# Symplectic structure, normalisation and closure of the Casida equations

Two tunnel-coupled dopant sites in a semiconductor, each with one orbital and sharing two electrons, form a Hubbard dimer. Its linear response has two excitation channels, which is enough to display the general algebra of Casida vectors: how roots pair, how the vectors are normalised, and how they resolve the identity.

## Conventions and the equation

Units with $\hbar=1$ are used, so $\omega$ denotes an energy. Occupied orbitals are labelled $i,j$ and empty ones $a,b$; each label includes spin. The basis is finite, with $N$ pairs $ia$. The kernel $f$ is adiabatic: real, symmetric and independent of frequency. Integrals include a sum over spin, and on a lattice they become sums over sites.

Let each occupied orbital acquire a small admixture of empty ones:

$$\varphi_i(t)=e^{-i\varepsilon_i t}\Big[\varphi_i+\sum_a\varphi_a\big(X_{ia}e^{-i\omega t}+Y_{ia}^*e^{i\omega^* t}\big)\Big].$$

The density amplitude at $e^{-i\omega t}$ is $\sum_{jb}(\varphi_j^*\varphi_bX_{jb}+\varphi_j\varphi_b^*Y_{jb})$. The kernel turns it into a change of potential. Projecting the time-dependent Kohn–Sham equation on $\varphi_a$ and matching the two time factors separately gives

$$\begin{pmatrix}A&B\\B^*&A^*\end{pmatrix}\begin{pmatrix}X\\Y\end{pmatrix}=\omega\begin{pmatrix}1&0\\0&-1\end{pmatrix}\begin{pmatrix}X\\Y\end{pmatrix},$$

$$A_{ia,jb}=\delta_{ij}\delta_{ab}(\varepsilon_a-\varepsilon_i)+\iint\varphi_a^*\varphi_i\,f\,\varphi_j^*\varphi_b,\qquad B_{ia,jb}=\iint\varphi_a^*\varphi_i\,f\,\varphi_j\varphi_b^*.$$

The symmetry of $f$ makes $A$ Hermitian and $B$ symmetric. Write the equation as $Mv=\omega\eta v$, with $v=(X,Y)$ and $\eta=\mathrm{diag}(1,-1)$ in blocks. Then $M$ is Hermitian. The reference is called stable when $M$ is positive definite, that is, $u^\dagger Mu>0$ for every nonzero $u$.

## The result

Let $P$ exchange the upper and lower blocks, and define $Cv=Pv^*=(Y^*,X^*)$. The block forms give $PM^*P=M$ and $P\eta P=-\eta$. Conjugating $Mv=\omega\eta v$ and multiplying by $P$ therefore gives

$$M(Cv)=-\omega^*\eta(Cv).$$

Each solution $(\omega;X,Y)$ has the partner $(-\omega^*;Y^*,X^*)$, whether or not the reference is stable.

For a stable reference all roots are real and nonzero. There are $N$ positive roots, counted with multiplicity, and their vectors can be chosen so that

$$X_m^\dagger X_n-Y_m^\dagger Y_n=\delta_{mn},\qquad X_m^TY_n-Y_m^TX_n=0.$$

With sums over the positive roots, the same vectors satisfy

$$\sum_n\big(X_nX_n^\dagger-Y_n^*Y_n^T\big)=1,\qquad \sum_n\big(X_nY_n^\dagger-Y_n^*X_n^T\big)=0.$$

The first pair of relations concerns products between vectors. The second pair concerns sums over vectors.

## Derivation 1: a Hermitian problem and a matrix inverse

**Step 1: make the problem Hermitian.** Since $M$ is positive definite, it has a positive definite square root $M^{1/2}$ with an inverse. Define

$$K=M^{-1/2}\eta M^{-1/2}.$$

This matrix is Hermitian and invertible. By the spectral theorem it has $2N$ orthonormal eigenvectors $w_k$ with real, nonzero eigenvalues $\kappa_k$.

**Step 2: return to the Casida vectors.** Set

$$v_k=|\kappa_k|^{-1/2}M^{-1/2}w_k.$$

From $\eta M^{-1/2}=M^{1/2}K$ it follows that $\eta v_k=\kappa_kMv_k$. Hence $v_k$ solves the Casida equation with $\omega_k=1/\kappa_k$. Conversely, if $v$ solves that equation, then $\omega\neq0$ because $M$ is invertible, and $M^{1/2}v$ is an eigenvector of $K$ with eigenvalue $1/\omega$. All roots have thus been found, and all are real.

**Step 3: read off the norm.** The orthonormality of the $w_k$ gives

$$v_j^\dagger\eta v_k=\frac{w_j^\dagger Kw_k}{\sqrt{|\kappa_j\kappa_k|}}=\mathrm{sgn}(\omega_k)\,\delta_{jk}.$$

Positive roots have norm $+1$ in the metric $\eta$, and negative roots have norm $-1$. Since the $w_k$ are orthonormal inside a degenerate level too, the vectors $v_k$ of such a level are orthogonal in the metric $\eta$.

**Step 4: use the pairs.** The map $C$ is its own inverse and carries the solution space at $\omega$ onto that at $-\omega$. The two spaces have equal dimension, so $N$ roots are positive and $N$ negative. Keep the vectors $v_1,\dots,v_N$ of the positive roots and take $Cv_1,\dots,Cv_N$ for the negative ones. Their products are

$$(Cv_m)^\dagger\eta(Cv_n)=-(v_m^\dagger\eta v_n)^*=-\delta_{mn}.$$

For a mixed product, evaluate $v_m^\dagger M(Cv_n)$ by letting $M$ act to the left and then to the right. The two values give

$$(\omega_m+\omega_n)\,v_m^\dagger\eta(Cv_n)=0.$$

The sum of two positive roots is nonzero, so the mixed product vanishes. In blocks it reads $X_m^\dagger Y_n^*-Y_m^\dagger X_n^*=0$, whose complex conjugate is the second orthogonality relation.

**Step 5: invert.** Collect the columns $X_n$ and $Y_n$ in square matrices $X$ and $Y$, and form

$$T=\begin{pmatrix}X&Y^*\\Y&X^*\end{pmatrix},\qquad T^\dagger\eta T=\eta.$$

Multiplication by $\eta$ from the left gives $(\eta T^\dagger\eta)T=1$. For a square matrix a left inverse is also a right inverse, so $T\eta T^\dagger\eta=1$, or

$$T\eta T^\dagger=\eta.$$

The upper left block is $XX^\dagger-Y^*Y^T=1$. The upper right block is $XY^\dagger-Y^*X^T=0$. These are the two closure relations. The second says that the matrix $XY^\dagger$ equals its own transpose.

**Why the structure is symplectic.** Replace the amplitude pair by real coordinates $q$ and $p$ through $(q+ip)/\sqrt2$ and its conjugate. The unitary matrix of this change is

$$W=\frac1{\sqrt2}\begin{pmatrix}1&i\\1&-i\end{pmatrix},\qquad W^\dagger\eta W=iJ,\qquad J=\begin{pmatrix}0&1\\-1&0\end{pmatrix}.$$

In these coordinates $T$ becomes the real matrix

$$S=W^\dagger TW=\begin{pmatrix}\mathrm{Re}(X+Y)&-\mathrm{Im}(X+Y)\\\mathrm{Im}(X-Y)&\mathrm{Re}(X-Y)\end{pmatrix}.$$

The condition $T^\dagger\eta T=\eta$ turns into $S^TJS=J$, which defines a real symplectic matrix. Closure turns into $SJS^T=J$: the transpose of a symplectic matrix is symplectic too.

## Derivation 2: poles of the resolvent

This route starts from the response matrix and obtains closure from its behaviour at large frequency. Define

$$G(z)=(M-z\eta)^{-1}.$$

**Step 1: locate the poles.** Suppose $(M-z\eta)u=0$ with $u\neq0$. Then $u^\dagger Mu=z\,u^\dagger\eta u$. The left side is positive and $u^\dagger\eta u$ is real, so $z$ is real and nonzero. The poles of the rational matrix $G$ therefore lie on the real axis, away from zero.

**Step 2: show that the poles are simple.** Let $\omega$ be a pole, let $z=\omega+i\gamma$ with real $\gamma\neq0$, and let $u=G(z)g$ for some vector $g$. Then

$$u^\dagger g=u^\dagger Mu-(\omega+i\gamma)u^\dagger\eta u.$$

The imaginary part fixes $u^\dagger\eta u$. Inserting it in the real part gives

$$u^\dagger Mu=\mathrm{Re}(u^\dagger g)-\frac{\omega}{\gamma}\,\mathrm{Im}(u^\dagger g).$$

If $\mu>0$ is the smallest eigenvalue of $M$, then $\mu\|u\|^2\le u^\dagger Mu$, and so

$$\|u\|\le\frac{\|g\|}{\mu}\left(1+\frac{|\omega|}{|\gamma|}\right).$$

A pole of second or higher order would grow faster than $1/|\gamma|$ along this line. Each pole is therefore simple. Since $G$ vanishes at large $|z|$, its partial fractions are

$$G(z)=\sum_k\frac{R_k}{z-\omega_k},$$

where $k$ labels the distinct roots.

**Step 3: find the algebra of the residues.** From $G(z)^\dagger=G(z^*)$ each $R_k$ is Hermitian. Multiplying $(M-z\eta)G(z)=1$ by $z-\omega_k$ and letting $z\to\omega_k$ gives $MR_k=\omega_k\eta R_k$. The difference of two resolvents obeys

$$G(z)-G(z')=(z-z')\,G(z)\,\eta\,G(z').$$

Multiply by $(z-\omega_j)(z'-\omega_k)$, let $z'\to\omega_k$ and then $z\to\omega_j$. For $j\neq k$ the left side vanishes, so $R_j\eta R_k=0$. For $j=k$, divide by $z-\omega_k$ before the second limit. The result is

$$R_k\eta R_k=-R_k.$$

**Step 4: factor each residue.** The relations of Step 3 give

$$R_kMR_k=\omega_kR_k\eta R_k=-\omega_kR_k.$$

The left side is positive semidefinite. With $s_k=\mathrm{sgn}\,\omega_k$, the matrix $-s_kR_k$ is positive semidefinite as well and can be written

$$-s_kR_k=V_kV_k^\dagger,$$

with linearly independent columns in $V_k$. These columns lie in the range of $R_k$, so they solve the Casida equation at $\omega_k$. They span all its solutions there: if $Mu=\omega_k\eta u$, then $u=(\omega_k-z)G(z)\eta u$, and the limit $z\to\omega_k$ gives $u=-R_k\eta u$.

Insert the factorisation into the residue algebra. Because the columns are independent, the outer factors $V_k$ and $V_k^\dagger$ can be cancelled, leaving

$$V_k^\dagger\eta V_k=s_k1,\qquad V_j^\dagger\eta V_k=0\quad(j\neq k).$$

Normalisation and orthogonality are now established, including degenerate levels.

**Step 5: read closure from large frequency.** As $|z|\to\infty$, $zG(z)\to-\eta$. The partial fractions give $zG(z)\to\sum_kR_k$. Therefore

$$-\sum_kR_k=\eta .$$

The symmetry $PG(z)^*P=G(-z^*)$ relates the residues of partner roots by $R_{-\omega}=-PR_\omega^*P$. If the columns $v_n$ belong to positive roots, the vectors $Cv_n$ hence factor the residues at the negative roots. The sum becomes

$$\sum_n\Big[v_nv_n^\dagger-(Cv_n)(Cv_n)^\dagger\Big]=\eta.$$

Its upper left block is the first closure relation and its upper right block is the second. The trace of the first relation, with $X_n^\dagger X_n-Y_n^\dagger Y_n=1$ for each vector, shows that there are $N$ positive-root vectors. The relation $V_j^\dagger\eta V_k=0$, applied to a positive and a negative root, supplies the second orthogonality relation.

## What each route assumes

Both routes assume a finite basis, a frequency-independent Hermitian $M$ with the stated blocks, and positive definiteness.

| Point | Derivation 1 | Derivation 2 |
|---|---|---|
| Use of positive definiteness | existence of $M^{-1/2}$ | real, simple poles and the sign of each residue |
| Main theorem | spectral theorem for $K$ | partial fractions of a rational matrix |
| Source of completeness | orthonormal basis of $K$ | large-frequency limit of $G$ |
| Order of results | normalisation, then closure by inversion | residue algebra, then normalisation and closure |

Derivation 2 also uses the factorisation of a positive semidefinite Hermitian matrix. It does not presuppose that the Casida vectors form a basis.

## The Hubbard dimer at $U/t=1$

**Build the matrices.** The dimer has hopping $-t$ between its sites, with $t>0$, and interaction energy $U\sum_i n_{i\uparrow}n_{i\downarrow}$. One electron of each spin fills the bonding orbital $(1,1)/\sqrt2$; the antibonding orbital $(1,-1)/\sqrt2$ is empty. The approximation adopted for the interaction functional is $U\sum_i n_{i\uparrow}n_{i\downarrow}$ in terms of the spin densities. Its potential is the same on both sites, so the orbital gap is $2t$. Its kernel is $U$ between opposite spins on one site and zero otherwise.

The product of the two orbitals is $1/2$ on one site and $-1/2$ on the other. The coupling between the spin-up and spin-down transitions is therefore $U(1/4+1/4)=U/2$, and

$$A=\begin{pmatrix}2t&U/2\\U/2&2t\end{pmatrix},\qquad B=\begin{pmatrix}0&U/2\\U/2&0\end{pmatrix}.$$

**Check stability.** For real matrices, the sums and differences of $X$ and $Y$ split $M$ into the blocks $A+B$ and $A-B$. Their eigenvalues are $2t\pm U$ and twice $2t$. For $U\ge0$ the reference is stable if $U<2t$, which includes $U/t=1$.

**Solve both channels.** Use the spin vectors $e_\pm=(1,\pm1)/\sqrt2$ and write $X=xe_\pm$, $Y=ye_\pm$. The even channel $e_+$ is the singlet, and the odd channel $e_-$ is the triplet with zero spin projection. With $u=U/(2t)$, adding and subtracting the two Casida equations gives

$$2t(1\pm u)(x+y)=\omega(x-y),\qquad 2t(x-y)=\omega(x+y).$$

Their product fixes the root. The normalisation $(x+y)(x-y)=1$ then fixes the amplitudes up to a common sign:

$$\omega_\pm=2t\sqrt{1\pm u},\qquad x+y=(1\pm u)^{-1/4},\qquad x-y=(1\pm u)^{1/4}.$$

For an assumed hopping $t=10$ meV, the model gives:

| Channel | $\omega/t$ | $\omega$ (meV) | $x$ | $y$ |
|---|---:|---:|---:|---:|
| even, singlet | 2.449 | 24.49 | 1.0051 | −0.1015 |
| odd, triplet | 1.414 | 14.14 | 1.0151 | 0.1742 |

**Verify closure.** Each channel has $x^2-y^2=1$. The first sum is thus $e_+e_+^T+e_-e_-^T=1$. In the second, each channel contributes $(xy-yx)e_\pm e_\pm^T=0$.

**Compare with the residues.** Let $a=2t\pm U/2$ and $b=\pm U/2$. Within one channel,

$$G(z)=\frac{1}{\omega^2-z^2}\begin{pmatrix}a+z&-b\\-b&a-z\end{pmatrix}.$$

Derivation 2 equates the residue at $z=\omega$ to $-vv^\dagger$, so $x^2=(a+\omega)/(2\omega)$ and $xy=-b/(2\omega)$. The amplitudes found above satisfy both relations. The second also explains the signs in the table: $y$ is negative for $b>0$ and positive for $b<0$ when $x>0$.

The normalisation $x^2-y^2=1$ fixes the amplitudes of both channels, which are plotted here against $U/t$ within the stable range, with the common sign chosen so that $x>0$. In the even channel $x$ stays close to 1 and $y$ is small and negative. In the odd channel $y$ is positive, and both amplitudes grow steeply as $U$ approaches $2t$, although the difference of their squares remains 1.

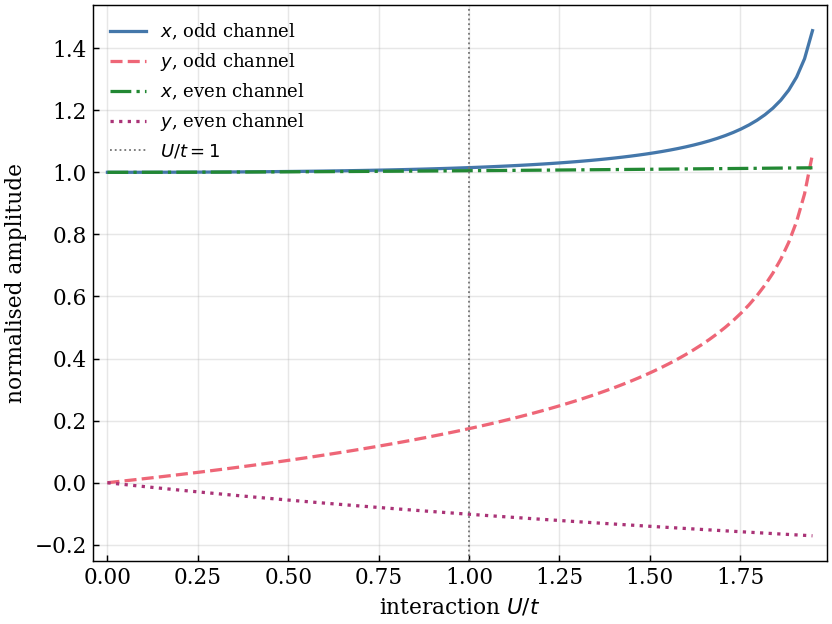

## A consequence for absorption strength

Drive the dimer with a potential proportional to the site difference $n_1-n_2$. Its transition element is 1 for each spin, so it is represented by $d=(1,1,1,1)$ and the driven equation is $(M-z\eta)v=-d$. The response of the site difference is

$$-d^\dagger G(z)d=\sum_n\frac{2\omega_n|D_n|^2}{z^2-\omega_n^2},\qquad D_n=d^\dagger v_n.$$

In the odd channel the two spins cancel. In the even channel $D=\sqrt2\,(x+y)$, and hence

$$\omega_+D^2=2\,\omega_+(1+u)^{-1/2}=4t.$$

The weight $\omega_+D^2$ does not depend on $U$, although the root does. At the assumed hopping it equals 40 meV.

This result tests the normalisation in a computer program. If the vector were scaled to $x^2+y^2=1$, the weight would become $4t/(x^2+y^2)$. For $U/t=1$ it would fall short of $4t$ by 2.02 percent. The minus sign in $x^2-y^2$ is what preserves the weight.

## When stability is lost

For $U>2t$ the odd channel has $\omega^2=2t(2t-U)<0$. Its roots are imaginary, and each satisfies $-\omega^*=\omega$. The pairing rule still holds, but it maps each of these roots to itself.

The norm now fails. In $v^\dagger Mv=\omega\,v^\dagger\eta v$ both quadratic forms are real while $\omega$ is not, so $v^\dagger\eta v=0$. Such a vector cannot be scaled to norm $+1$. A program can therefore test the eigenvalues of $M$ first and apply the normalisation and closure relations when all of them are positive.